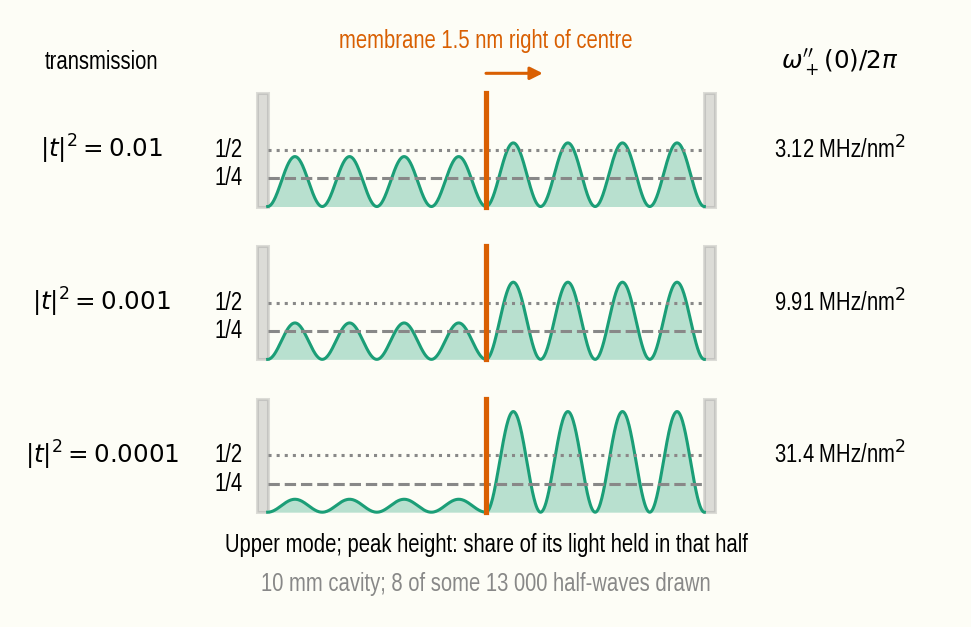

The right-hand column doesn't give the curvature at the membrane position drawn. It applies at exact centre, $x=0$, while the light is drawn for $x=1.5$ nm. So 31.4 MHz/nm² alone doesn't settle the choice at that offset.

The peaks let you correct for this. In each row, use the 1/4 and 1/2 lines as a scale and subtract the left peak height from the right one. Call the difference $d$. For two coupled modes and a lossless membrane,

$$\omega_+''(x)=\omega_+''(0)\,(1-d^2)^{3/2}.$$

As light gathers in one half, the frequency increasingly follows that half's length, a linear shift.

In the bottom row, only about a quarter of the listed curvature survives, roughly 8 MHz/nm². The middle row keeps about four fifths, also roughly 8.

The linear slope is about $39\,d$ MHz/nm. In the middle row, a 10 pm vibration therefore gives 140 kHz of linear shift but only 0.4 kHz of quadratic. The top row's ratio is hardly better; only centring fixes that.

**Which to choose:**

- **Mainly quadratic shift:** centre to well within the vibration amplitude, then take $|t|^2=0.0001$, if motion stays well within 1 nm and the mode splitting far exceeds your linewidth.
- **Strong curvature at 1.5 nm, linear shift tolerable:** take $0.001$, with half the bottom row's slope.
- **Least linear shift at 1.5 nm:** take $0.01$.